# Electrode polarisation time of mobile ions with fixed countercharge

A dielectric film of thickness $L$ contains mobile positive ions and an equal density of fixed negative charge. Its two electrodes block the ions. After a small voltage step, the ions form a screening layer at each electrode, and in the limit $\lambda/L\to0$ the electrode charge rises exponentially with the time constant

$$\tau=\frac{\lambda L}{2D},\qquad \lambda=\sqrt{\frac{\varepsilon k_BT}{q^2n}} .$$

Here $D$ is the ion diffusion coefficient, $n$ the mean ion density, $q$ the elementary charge and $\varepsilon$ the absolute permittivity of the film.

## Premises and conventions

1. All quantities depend on time $t$ and on the coordinate $x$ across the film, with $-L/2\le x\le L/2$.
2. The ions carry charge $+q$ and have density $c(x,t)$. The countercharge density is $-qn$, uniform and immobile.
3. $D$, $\varepsilon$ and the temperature $T$ are uniform and constant. The ion mobility obeys the Einstein relation, $qD/k_BT$.
4. The ions respond to the mean potential $\phi$, which is set by the mean charge density.
5. No ion crosses an electrode, and no reaction creates or removes ions. There is no electronic leakage.
6. For $t<0$ the film is uniform, with $c=n$ and $\phi=0$. At $t=0$ an ideal source sets $\phi(\pm L/2,t)=\pm V/2$.
7. The bias is small enough that $|c-n|\ll n$ everywhere.

Primes denote derivatives with respect to $x$. Charges, capacitances and resistances are those of a unit electrode area, so the resistance has the unit Ω m².

## Linear transport equation

The ion flux is the sum of diffusion and drift, and Poisson's equation fixes the potential:

$$j=-D\left(c'+\frac{qc}{k_BT}\phi'\right),\qquad \varepsilon\phi''=-q(c-n).$$

Write $c=n+a$. Premise 7 allows $c$ in the drift term to be replaced by $n$:

$$j=-D\left(a'+\frac{qn}{k_BT}\phi'\right).$$

Ion conservation, $\partial a/\partial t=-j'$, then gives

$$\frac{\partial a}{\partial t}=D\left(a''+\frac{qn}{k_BT}\phi''\right)=D\left(a''-\frac{a}{\lambda^2}\right).$$

The last step uses $\phi''=-qa/\varepsilon$ and the definition of $\lambda$. One mobile species contributes to the screening, so $n$ enters $\lambda^2$ without a factor of 2.

## Solution in the Laplace domain

Define $\hat a(x,s)=\int_0^\infty a\,e^{-st}\,dt$ for $\mathrm{Re}\,s>0$, and likewise for the other quantities. Since $a(x,0)=0$,

$$\hat a''=\kappa^2\hat a,\qquad \kappa^2=\frac1{\lambda^2}+\frac sD,\qquad \mathrm{Re}\,\kappa>0.$$

The solution is odd in $x$. To see this, take its even part, $\hat a=C_0\cosh\kappa x$ with $\hat\phi=E_0-(qC_0/\varepsilon\kappa^2)\cosh\kappa x$. Zero flux at $x=L/2$ requires $C_0\,(s/D\kappa)\sinh(\kappa L/2)=0$, hence $C_0=0$. The even part of the electrode potentials is zero, hence $E_0=0$.

The odd solution, including the integral of Poisson's equation, is

$$\hat a=A\sinh\kappa x,\qquad \hat\phi=Bx-\frac{qA}{\varepsilon\kappa^2}\sinh\kappa x .$$

**Blocking condition.** Setting $\hat j(L/2)=0$ and using $q^2n/(\varepsilon k_BT)=1/\lambda^2$ gives

$$A\cosh\frac{\kappa L}{2}\left(\kappa-\frac1{\lambda^2\kappa}\right)+\frac{qn}{k_BT}B=0.$$

The bracket equals $s/(D\kappa)$, so

$$A=-\frac{qn}{k_BT}\,\frac{D\kappa}{s\cosh(\kappa L/2)}\,B .$$

By oddness the flux vanishes at $x=-L/2$ too.

**Voltage condition.** The transform of the constant $V/2$ is $V/(2s)$. Inserting $A$ into $\hat\phi(L/2)=V/(2s)$ gives

$$B\left[\frac L2+\frac{D\tanh(\kappa L/2)}{\lambda^2\kappa s}\right]=\frac{V}{2s}.$$

**Electrode charge.** By Gauss's law, the charge on the right-hand electrode is $Q=\varepsilon\phi'(L/2)$. With the expression for $A$,

$$\hat Q=\varepsilon B\left(1+\frac{D}{\lambda^2s}\right)
=\frac{\varepsilon V}{sL}\;\frac{1+\dfrac{D}{\lambda^2s}}{1+\dfrac{2D\tanh(\kappa L/2)}{\lambda^2\kappa Ls}} .$$

This holds for any ratio $\lambda/L$ under the stated premises.

## Thin screening layers

Introduce the scaled quantities

$$\delta=\frac\lambda L,\quad \tau=\frac{\lambda L}{2D},\quad p=s\tau,\quad K=\kappa\lambda=\sqrt{1+2\delta p},\quad C=\frac{\varepsilon}{2\lambda}.$$

Then $D/(\lambda^2s)=1/(2\delta p)$, and the second term in the denominator becomes $\tanh(K/2\delta)/(Kp)$. Multiplying numerator and denominator by $p$ gives

$$\hat Q=\frac{CV}{s}\,\frac{1+2\delta p}{p+T_\delta(p)},\qquad T_\delta(p)=\frac{\tanh(K/2\delta)}{K}.$$

Let $\delta\to0$ at fixed $p$, which means that time is measured in units of $\tau$. Then $K\to1$ and $T_\delta\to1$, so

$$\hat Q\to\frac{CV}{s(1+s\tau)} .$$

This is the transform of

$$\boxed{Q(t)=\frac{\varepsilon V}{2\lambda}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{\lambda L}{2D}}$$

### Why the limit also holds in time

Let $\theta=t/\tau>0$. The transform of $Q/(CV)$ with respect to $\theta$ is

$$\frac{1}{p(p+T_\delta)}+\frac{2\delta}{p+T_\delta}.$$

The partial-fraction series of the hyperbolic tangent gives, with $h=K/2\delta$ and $\beta_m=(m-\tfrac12)\pi$,

$$T_\delta=\sum_{m=1}^{\infty}\frac{1}{\delta(h^2+\beta_m^2)} .$$

For $\mathrm{Re}\,p>0$ we have $\mathrm{Re}\,h^2>1/(4\delta^2)$. Each term therefore has a positive real part, and its modulus is below its value at $p=0$. Hence $\mathrm{Re}\,T_\delta>0$ and $|T_\delta|<\tanh(1/2\delta)<1$.

On the inversion line $\mathrm{Re}\,p=1$, it follows that $|p+T_\delta|$ exceeds both $1$ and $|p|-1$, and therefore $|p|/2$.

- The first term of the transform is bounded by $2/|p|^2$, which is integrable along the line. By dominated convergence its inverse tends to $1-e^{-\theta}$.
- For the second term, write $1/(p+T_\delta)=1/p-T_\delta/[p(p+T_\delta)]$. The inverse of this expression is bounded by $1+e^\theta$, so its product with $2\delta$ tends to zero.

The exponential law thus follows at each fixed $\theta>0$.

## Reading the result as a circuit

The conductivity of the uniform film is the ion charge density times the mobility:

$$\sigma=qn\,\frac{qD}{k_BT}=\frac{\varepsilon D}{\lambda^2}.$$

The film resistance is $R=L/\sigma=L\lambda^2/(\varepsilon D)$. The final charge $CV$ corresponds to two equal layer capacitances $\varepsilon/\lambda$ in series, so $C=\varepsilon/(2\lambda)$. Their product is

$$RC=\frac{L\lambda^2}{\varepsilon D}\,\frac{\varepsilon}{2\lambda}=\frac{\lambda L}{2D}=\tau .$$

The factor $1/2$ comes from the series connection of the two layers.

## Correction for a finite ratio λ/L

Set $V=0$ and look for a solution proportional to $e^{-rt/\tau}$. The same algebra applies with $p=-r$, and a solution with $B\ne0$ requires $p+T_\delta(p)=0$:

$$r=\frac{\tanh(K/2\delta)}{K},\qquad K=\sqrt{1-2\delta r}.$$

Consider the root that tends to 1 as $\delta\to0$. The difference between the hyperbolic tangent and 1 is exponentially small in $1/\delta$, and $1/K=1+\delta r+O(\delta^2)$. Therefore

$$r=1+\delta+O(\delta^2),$$

and the decay time of this mode is $\tau_1=\tau/r=\tau\,[1-\delta+O(\delta^2)]$.

How well does the first-order correction describe the decay time when the screening layers are no longer very thin compared with the film? The plot compares $1-\delta$ with $\tau_1/\tau=1/r$ from the full equation, in which $\delta$ is the only parameter. The two curves merge at small $\delta$, but as $\delta$ grows the full decay time falls increasingly below the first-order line.

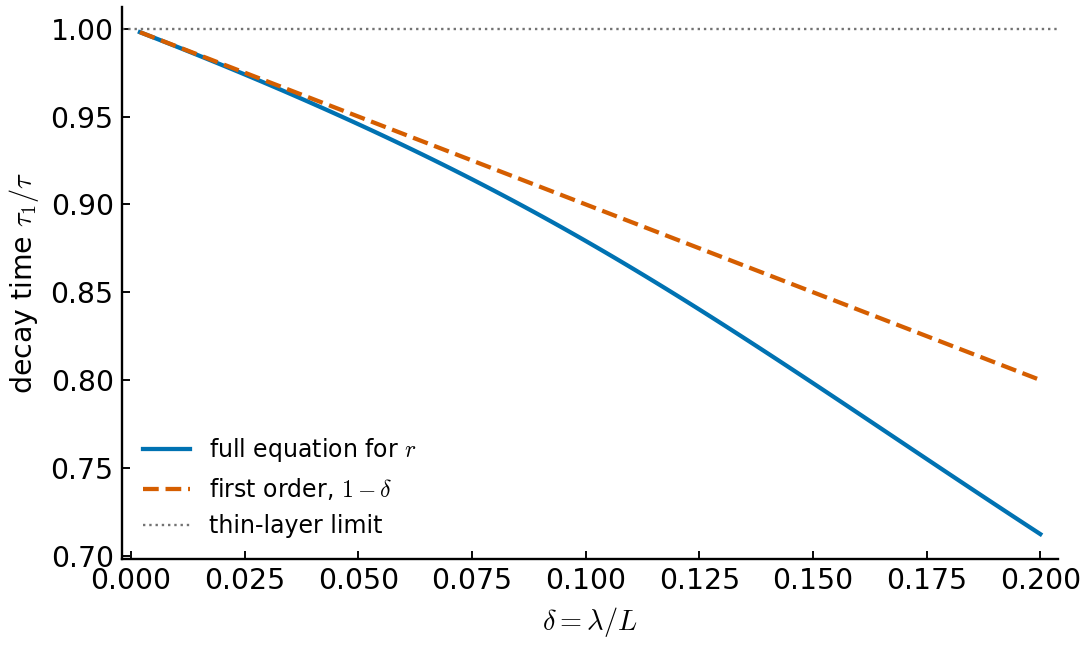

## Size of the bias

In the final state the flux vanishes throughout the film, so $a+(qn/k_BT)\phi$ is constant. By oddness the constant is zero. The density change at either electrode then has the magnitude

$$\frac{|a|}{n}=\frac{qV}{2k_BT}.$$

Premise 7 therefore requires $qV\ll2k_BT$.

## Illustration: Li⁺ in a doped silica film at 150 °C

Consider a model film with thickness $L$ = 5000 nm at $T$ = 423.15 K, with a voltage step of 5 mV. The assumed parameters are a relative permittivity of 4, a mobile Li⁺ density of 10¹⁵ cm⁻³ with equal fixed countercharge, and a diffusion coefficient of 10⁻¹¹ cm²/s. The results belong to this model film.

**Screening length.** The definition gives $\lambda$ = 89.8 nm, so $\lambda/L$ = 0.0180. The layers are thin compared with the film.

**Checks on the premises.** The density change at the electrodes is $qV/(2k_BT)$ = 0.0686 of the mean density. The Coulomb energy of two ions equals $k_BT$ at the separation $q^2/(4\pi\varepsilon k_BT)$ = 9.87 nm. This is less than a fifth of $\lambda$, so two ions one screening length apart interact with less than a fifth of $k_BT$.

**Polarisation time.**

$$\tau=\frac{\lambda L}{2D}$$

gives $\tau$ = **224 s**. The root of the finite-thickness equation is $r$ = 1.019, which gives $\tau_1$ = 220 s for the same film.